\paragraph{The result and the question.}
The tunnel oxide of a memory cell has thickness $t$ and area $A$. It holds traps at Poisson-distributed positions, with a uniform mean number $n$ per unit volume. Let $I_1$ be the largest current carried by a single trap of the cell, with $I_1=0$ if there is no trap. Then
\begin{equation}\label{eq:P}
P\equiv\Pr(I_1>i)=1-\exp\!\left[-\frac{nA}{\kappa}\operatorname{arccosh}\frac{I_m}{i}\right],
\qquad I_m\operatorname{sech}(\kappa t)\le i\le I_m ,
\end{equation}
where $I_m$ is the current of a mid-oxide trap and $\kappa$ is the decay constant of the wave function. Which way, and how far, does $P$ move when the cell is cycled more, must hold its charge longer, is given a thicker oxide or a higher barrier, or is made smaller?

\paragraph{At $I_m$: two hops in series.}
Take a barrier of uniform height $\phi$ above the electron's energy and a tunnelling mass $m^*$, so that $\kappa=\sqrt{2m^*\phi}/\hbar$. Traps act independently, each holds at most one electron, and electrons move one way, from the storage node to the channel. A hop rate follows the squared wave function. An empty trap at depth $x$ therefore fills at the rate $a=\nu e^{-2\kappa x}$, and a full one empties at $b=\nu e^{-2\kappa(t-x)}$, with the prefactor $\nu$ taken as one constant for both hops. The steady occupancy $f$ obeys $a(1-f)=bf$. With $q$ the elementary charge, the magnitude of the current, $J=qbf$, is
\begin{equation}\label{eq:J}
J(x)=\frac{q\,ab}{a+b}=\frac{I_m}{\cosh[\kappa(2x-t)]},
\qquad I_m=\frac{q\nu}{2}\,e^{-\kappa t}.
\end{equation}

\paragraph{At the arccosh: a width in disguise.}
By Eq.~\eqref{eq:J}, $J>i$ holds in a slab centred on $x=t/2$, of full width
\begin{equation}\label{eq:w}
w=\frac{u}{\kappa},\qquad u=\operatorname{arccosh} r,\qquad r=\frac{I_m}{i}.
\end{equation}
The number of traps in the slab is Poisson distributed with mean $\Lambda=nAw$. The event $I_1>i$ means that the slab is not empty, so $P=1-e^{-\Lambda}$, which is Eq.~\eqref{eq:P}.

\paragraph{At the two limits on $i$.}
At $i=I_m$ the slab closes, and $P=0$ for larger $i$. At $i=I_m\operatorname{sech}(\kappa t)$ it fills the oxide, and for smaller positive $i$ the probability stays at $1-e^{-M}$, where $M=nAt$.

\paragraph{At ``single trap''.}
The sum of a cell's trap currents is at least $I_1$, and equals $I_1$ unless the cell holds two or more traps. The probability that the sum exceeds $i$ thus lies between $P$ and $P+1-(1+M)e^{-M}$.

\paragraph{A rule to reason with.}
Since $J$ is smaller than both $qa$ and $qb$, a trap with $J>i$ needs both hops to be shorter than the reach
\begin{equation}\label{eq:reach}
\ell=\frac{1}{2\kappa}\ln\frac{q\nu}{i}.
\end{equation}
For $t/2\le\ell\le t$, the positions with $x<\ell$ and $t-x<\ell$ span a width $w_0=2\ell-t=\ln(2r)/\kappa$. The logarithmic form of the arccosh gives
\begin{equation}
w=w_0+\frac{1}{\kappa}\ln\frac{1+\sqrt{1-r^{-2}}}{2},
\end{equation}
so $w$ approaches $w_0$ as $r$ grows. Also $\Lambda-\Lambda^2/2\le P\le\Lambda$. For $r\gg1$ and $\Lambda\ll1$ we may therefore reason with
\begin{equation}\label{eq:rule}
P\approx nA\,(2\ell-t).
\end{equation}
Signs throughout the interior of the range of Eq.~\eqref{eq:P} follow from $du=\coth u\;d\ln r$, which at fixed $\nu$ gives
\begin{equation}\label{eq:dw}
dw=-\frac{\coth u}{\kappa}\,\frac{di}{i}-\coth u\;dt-(w+t\coth u)\,\frac{d\kappa}{\kappa}.
\end{equation}

\paragraph{The reference cell.}
Take a square NAND cell of side $20$~nm with $t=6$~nm. The assumed model parameters are $\phi=3$~eV, $m^*=0.5$ electron masses, $\nu=1 \times 10^{13}$~s$^{-1}$ and $n=1 \times 10^{16}$~cm$^{-3}$; all numbers below belong to this model. Call a cell leaky if one trap drains on average more than $N_e=100$ electrons in a time $\tau=3 \times 10^{7}$~s, the hop rates being held constant meanwhile. Then $i=qN_e/\tau=5.34 \times 10^{-25}$~A.

These inputs give $\kappa=6.27$~nm$^{-1}$, $I_m=3.58 \times 10^{-23}$~A and $r=67.0$. The reach is $\ell=3.39$~nm, the slab width is $w=0.781$~nm, and the leaky fraction is $P=0.312\,\%$. Counting summed currents would add at most $0.0283$ percentage points. Each change below starts from this cell, and primes mark the changed values.

\paragraph{First change: four times as many cycles.}
Assume that $n$ grows as the square root of the number of program/erase cycles, so that it doubles. \emph{Reasoning.} Neither $I_m$ nor $w$ contains $n$. The largest possible single-trap current stays where it was, while the same slab holds twice as many traps on average. Hence $P$ should double. \emph{Calculation.} The probability of an empty slab is squared, so $P'=2P-P^2=0.622\,\%$ and $P'/P=1.997$. The term $-P^2$ prevents a cell with both an old and a new trap in its slab from being counted twice.

\paragraph{Second change: ten times the retention time.}
\emph{Reasoning.} The threshold $i$ falls tenfold, so weaker traps now count and $P$ rises. The reach is logarithmic in $i$, however, and the slab gains just $(\ln10)/\kappa=0.367$~nm. Equation~\eqref{eq:rule} predicts a factor $1+(\ln 10)/(\kappa w_0)=1.470$. \emph{Calculation.} Equations~\eqref{eq:w} and \eqref{eq:P} give $w'=1.15$~nm and $P'=0.458\,\%$, a factor $1.469$.

\paragraph{Third change: an oxide thicker by $\delta=0.3$~nm.}
\emph{Reasoning.} The cell holds more traps, but the reach is unchanged, so the slab loses the thickness that the oxide gains. Thus $P$ falls, by a predicted factor $1-\delta/w_0=0.616$. \emph{Calculation.} We find $w'=0.480$~nm and $P'=0.192\,\%$, a factor $0.616$. The peak current responds more strongly: it is multiplied by $e^{-\kappa\delta}=0.152$. By Eq.~\eqref{eq:dw}, $\partial w/\partial t=-\coth u<-1$, and this slope steepens as $u$ decreases. The slab closes where $I_m=i$, at
\begin{equation}
t_c=\frac{1}{\kappa}\ln\frac{q\nu}{2i}=6.67~\mathrm{nm}.
\end{equation}
Beyond $t_c$ no single trap of the model reaches the threshold, whatever the value of $n$.

\paragraph{Fourth change: a barrier higher by $5\,\%$.}
\emph{Reasoning.} The reach scales as $\phi^{-1/2}$, so $P$ falls. Because $w_0$ is a small difference between $2\ell$ and $t$, a small relative change in $\ell$ becomes a larger one in $w_0$. The predicted factor is $(2\ell\sqrt{\phi/\phi'}-t)/w_0=0.791$. \emph{Calculation.} Equation~\eqref{eq:dw} gives the amplification at the reference point,
\begin{equation}
\frac{\partial\ln w}{\partial\ln\phi}=-\frac12\left(1+\frac{t}{w}\coth u\right)=-4.34.
\end{equation}
Recomputing both $\kappa$ and $I_m$ for the finite step gives $w'=0.617$~nm and $P'=0.247\,\%$, a factor $0.791$.

\paragraph{Fifth change: half the area.}
At fixed $i$ this is the same as halving $n$. Suppose instead that the tolerated loss $N_e$ is proportional to $A$, as it is for a fixed allowed voltage shift on a capacitance proportional to $A$. \emph{Reasoning.} Two effects compete: the area halves, but $i$ halves too and widens the slab by $(\ln2)/\kappa$. This gain is less than $w_0$, so the area wins, with a predicted factor $\frac12[1+(\ln2)/(\kappa w_0)]=0.571$. \emph{Calculation.} We obtain $P'=0.178\,\%$, a factor $0.571$.

The sign of this response depends on the starting point. With $i\propto A$, Eq.~\eqref{eq:dw} gives
\begin{equation}
\frac{d\ln\Lambda}{d\ln A}=1-\frac{\coth u}{u},
\end{equation}
which is negative for $u\tanh u<1$, that is, for $r<1.81$. There a slight shrinking of the cell makes it more likely to be leaky. For an oxide of $6.65$~nm, just below $t_c$, we have $r=1.13$, and the same halving of area and threshold raises $P$ by a factor $1.42$.

The leaky fraction $P$ is plotted against the oxide thickness $t$, with the other parameters at their reference values and with each of the other four changes made in turn. Each curve falls almost linearly, as Eq.~\eqref{eq:rule} predicts, and then drops steeply to zero as the slab closes; doubling $n$ leaves this end point at $t_c=6.67$~nm, while the tenfold retention time moves it to a thicker oxide and the 5\,\% higher barrier to a thinner one. The curve for halved area and threshold lies below the reference curve at $t=6$~nm but crosses it just short of $t_c$, beyond which the smaller cell is the more likely to be leaky until its own slab closes.

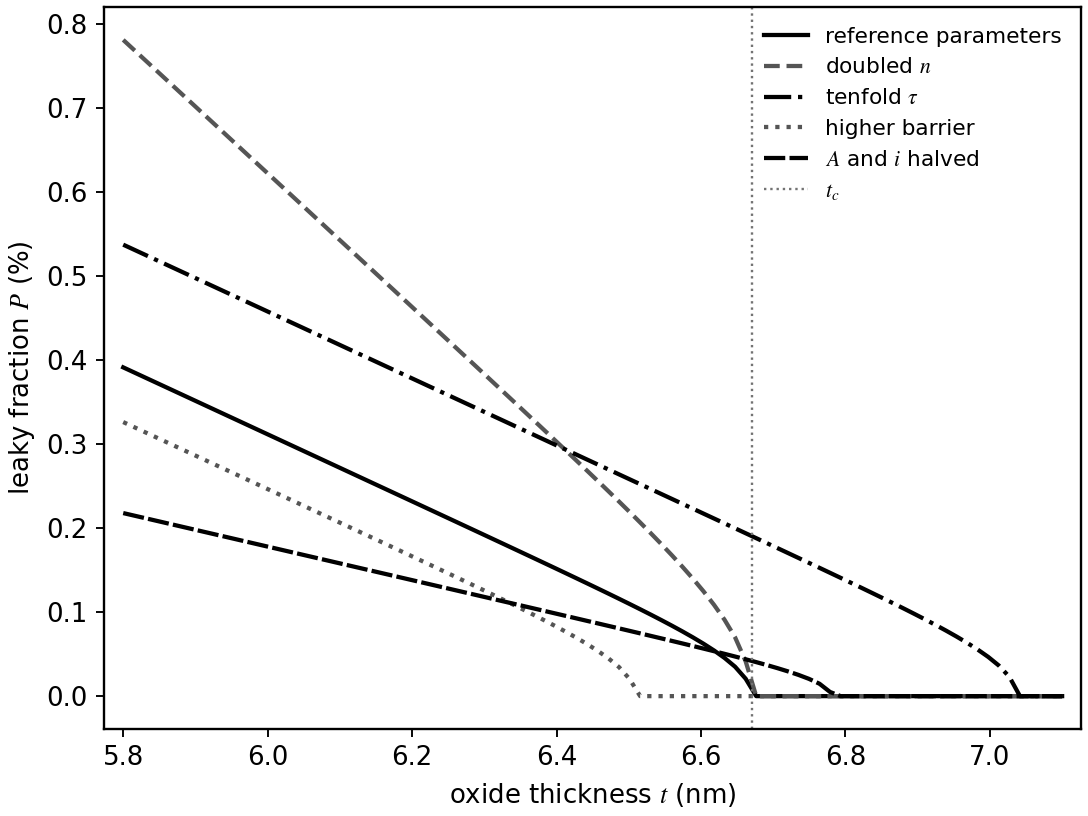

\paragraph{What the changes mean for endurance.}
Let a cell design be worn out when $P$ reaches a fixed allowed value. At fixed area this fixes the product $nw$. Assume the square-root law again, and assume also that the trap density produced by a given number of cycles does not depend on $t$ or $\phi$. The permitted number of cycles then scales as $w^{-2}$. The thicker oxide multiplies it by $2.64$, the higher barrier by $1.60$, and the tenfold retention time by $0.463$.